\section*{Plasma abatement of SF$_6$ with accumulating fluorine}

Fluorine released from $\mathrm{SF_6}$ can recombine with $\mathrm{SF_5}$ and undo the destruction. The energy needed for a given removal then depends on the inlet concentration. This page derives the law, its limits and its crossovers.

\subsection*{Model and conventions}

Let $n$, $f$ and $s$ be the number densities of $\mathrm{SF_6}$, free F and a scavenger X. The inlet has $n=n_0$ and $f=0$. The model contains three steps:
\begin{itemize}
\item plasma dissociation, $\mathrm{SF_6\to SF_5+F}$, with frequency $\nu$;
\item recombination, $\mathrm{SF_5+F\to SF_6}$, with effective two-body coefficient $k_r$ at fixed pressure;
\item scavenging, $\mathrm{SF_5+X\to}$ products, with coefficient $k_s$, neither consuming nor releasing free F.
\end{itemize}
The premises are dilute $\mathrm{SF_6}$ in dry, inert nitrogen, plug flow, constant gas temperature and pressure, constant $s$, and no other source or sink of F. The density of $\mathrm{SF_5}$ is quasi-steady:
\begin{equation}
[\mathrm{SF_5}]=\frac{\nu n}{k_r f+k_s s}.
\end{equation}
Subtracting recombination from dissociation gives
\begin{equation}
-\frac{dn}{dt}=\nu n-k_r f[\mathrm{SF_5}]=\frac{\nu n}{1+gf},\qquad g=\frac{k_r}{k_s s}.
\end{equation}
Dissociation and recombination change $f$ and $n$ by opposite amounts, so $f=n_0-n$.

The specific input energy $E$ (SIE) is the plasma energy delivered per volume of gas. With power density $p$, $dE=p\,dt$. The energy constant $\beta=p/\nu$ is taken as independent of composition and power. Hence
\begin{equation}
\frac{dn}{dE}=-\frac{n}{\beta\,[1+g(n_0-n)]}.
\end{equation}
Separating variables and integrating from the inlet gives
\begin{equation}
(1+gn_0)\ln\frac{n_0}{n}-g(n_0-n)=\frac{E}{\beta}.
\end{equation}

\subsection*{Dimensional analysis}

The five quantities $n,n_0,g,E,\beta$ involve two independent dimensions, concentration and energy density. Three groups remain:
\begin{equation}
x=\frac{n}{n_0},\qquad G=gn_0=\frac{k_r}{k_s}\frac{n_0}{s},\qquad \varepsilon=\frac{E}{\beta}.
\end{equation}
With $L=\ln(1/x)$ the law becomes
\begin{equation}
\varepsilon=(1+G)L-G(1-x)=L+G(L-1+x).
\end{equation}
Thus $\beta$ merely stretches the energy axis, while $g$ and $n_0$ shape the curve through their product. Solving for the remaining fraction, with $a=G/(1+G)$ and the principal Lambert function $W_0$, gives for $G>0$
\begin{equation}
x=-\frac1a W_0(-az),\qquad z=\exp\!\left(-\frac{G+\varepsilon}{1+G}\right).
\end{equation}
The principal branch applies because $ax<1$.

\subsection*{Small and large energy}

Put $y=1-x$. For small $y$, the law expands to $\varepsilon=y+(1+G)y^2/2+\dots$, and inversion gives
\begin{equation}
x=1-\varepsilon+\frac{1+G}{2}\varepsilon^2+\dots,\qquad (1+G)\varepsilon\ll1.
\end{equation}
The initial slope does not contain $G$, because no fluorine has yet accumulated.

For large energy, write the law as $x=ze^{ax}$. Since $z\to0$,
\begin{equation}
x=z(1+az+\dots),\qquad -\frac{d\ln x}{d\varepsilon}\to\frac{1}{1+G}.
\end{equation}
The final exponential slope is therefore weaker than the initial one by the factor $1+G$. The tail has prefactor $e^{-G/(1+G)}$, so its backward extrapolation reaches $x=1$ at $\varepsilon=-G$.

Two crossovers separate these regimes. Fluorine doubles the resistance to destruction when $G(1-x)=1$. For $G>1$ this happens at
\begin{equation}
x_1=1-\frac1G,\qquad \varepsilon_1=(1+G)\ln\frac{G}{G-1}-1,
\end{equation}
and $\varepsilon_1\to3/(2G)$ for large $G$. For $G\le1$ the condition is not met at any $x>0$. Half of the final inhibition is present at $x=1/2$, which marks the approach to the tail:
\begin{equation}
\varepsilon_{1/2}=\ln2+G\left(\ln2-\tfrac12\right).
\end{equation}

\subsection*{Weak and strong inhibition}

For $G\to0$ at fixed $\varepsilon$, insert $\ln x=-\varepsilon+G\delta$ into the law and keep first order in $G$. This gives $\delta=\varepsilon-1+e^{-\varepsilon}$, so
\begin{equation}
x=e^{-\varepsilon}\left[1+G(\varepsilon-1+e^{-\varepsilon})+\dots\right].
\end{equation}
The correction grows with energy. It reaches order one near $\varepsilon=1+1/G$, so even weak inhibition matters for deep removal.

For $G\to\infty$ at fixed $\sigma=\varepsilon/G$, the leading solution $x_0$ and its correction are
\begin{equation}
-\ln x_0-1+x_0=\sigma,\qquad x=x_0+\frac1G\frac{x_0\ln(1/x_0)}{1-x_0}+\dots
\end{equation}
Energy now scales with $G$. Near the inlet, where $y\ll1$, the law reduces to $\varepsilon=y+Gy^2/2$, or
\begin{equation}
y=\frac{\sqrt{1+2G\varepsilon}-1}{G}.
\end{equation}
For $1/G\ll\varepsilon\ll G$ this becomes $y\approx\sqrt{2\varepsilon/G}$. The removed density is then $n_0-n\approx\sqrt{2n_0E/(\beta g)}$, so doubling it costs four times the energy.

\subsection*{Scaling at a fixed removal target}

At fixed $x$, the energy is linear in $G$:
\begin{equation}
E=\beta L\left(1+\frac{G}{G_*}\right),\qquad G_*=\frac{L}{L-1+x}.
\end{equation}
At $G=G_*$ inhibition doubles the energy. The limits are $G_*\to1$ for deep removal and $G_*\to2/(1-x)$ for slight removal. The other parameters follow:
\begin{itemize}
\item Inlet density: $E\to\beta L$ for small $n_0$, with relative correction $G/G_*$. For large $n_0$, $E$ is proportional to $n_0$, with relative correction $G_*/G$.
\item Scavenger: $E$ falls as $1/s$ at low $s$ and approaches the floor $\beta L$ at high $s$. The crossover is $s_*=k_rn_0/(k_sG_*)$.
\item Energy per removed molecule: $E/(n_0-n)$ falls as $1/n_0$ at small $n_0$ and approaches $\beta g(L-1+x)/(1-x)$ at large $n_0$.
\end{itemize}

\subsection*{Numbers for SF$_6$ in dry nitrogen}

Take 300 K, 100000 Pa and a target $x=0.05$. The model uses an assumed scavenger mole fraction of 2\%, an assumed ratio $k_r/k_s=100$ and an assumed $\beta=0.5$ J/cm$^3$. All results below belong to this model.

\begin{center}
\begin{tabular}{ccccc}
Inlet SF$_6$ (\%) & $G$ & $E$ (J/cm$^3$) & $\beta(1+G)$ (J/cm$^3$) & keV per removed SF$_6$\\
\hline
0.01 & 0.500 & 2.01 & 0.750 & 5.47\\
0.02 & 1 & 2.52 & 1 & 3.43\\
0.1 & 5 & 6.61 & 3 & 1.80
\end{tabular}
\end{center}

The crossover for this target is $G_*=1.46$, or an inlet fraction of 0.0293\%. The first two rows lie below it and the third above. From the first row to the third, the inlet fraction rises by a factor of 10 and the energy by a factor of 3.29. The large-$n_0$ limit of the energy per removed molecule is 1.39 keV.

The inlet SF$_6$ fraction is varied in the plot of the required energy $E$, with the target $x=0.05$, the scavenger mole fraction of 2\%, $k_r/k_s=100$ and $\beta=0.5$ J/cm$^3$ held fixed. The full law rises from the floor $\beta L$ towards the limit proportional to $n_0$. These two limits intersect at $G=G_*$, where the full law requires twice the energy of either.

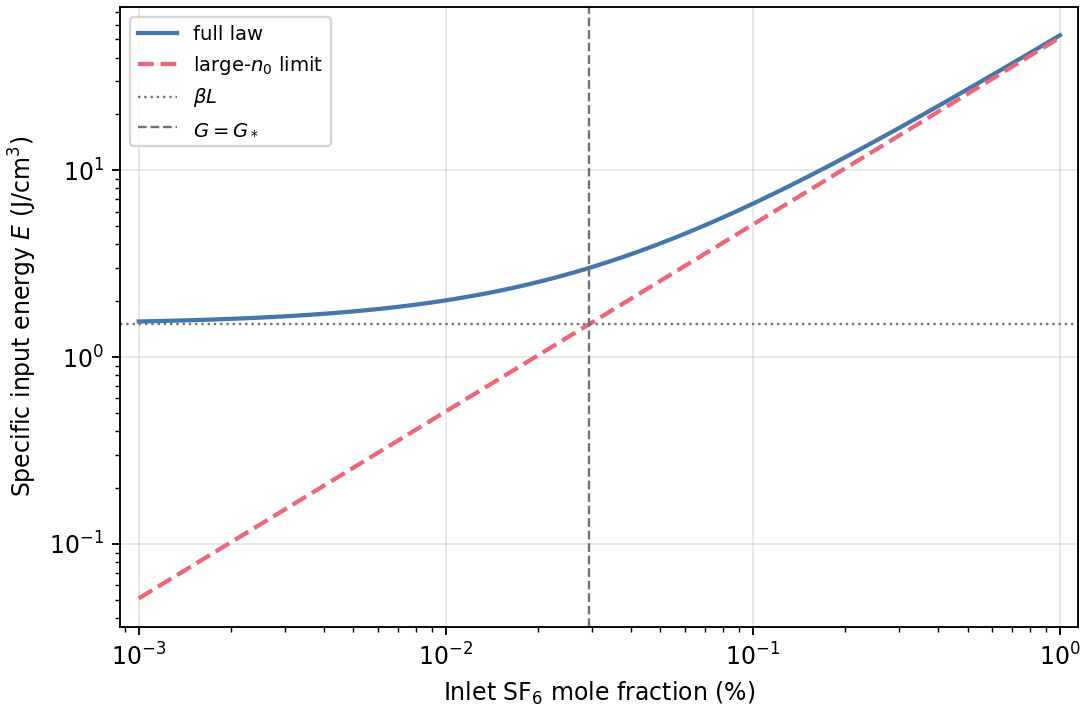

For the third row, the fluorine term reaches one at 0.169 J/cm$^3$, and half of the final inhibition is present at 0.829 J/cm$^3$. At the target energy, the two-term tail formula gives $x=0.0499$. Each further decade of removal in the tail costs 6.91 J/cm$^3$. A gas flow of 1000 cm$^3$/s, measured at the stated temperature and pressure, needs 6.61 kW of deposited plasma power.

If inhibition is ignored, the same target suggests $E=\beta L=1.50$ J/cm$^3$. At that energy the full law for the third row leaves $x=0.354$, not 0.05.

The scavenger crossover for the third row is a mole fraction of 6.83\%. If each scavenging event consumes one X and none is replenished, complete destruction lowers $s$ by the fraction $n_0/s=0.0500$. Strong inhibition at nearly constant $s$ without replenishment therefore requires $k_r/k_s\gg1$, since $G=(k_r/k_s)(n_0/s)$.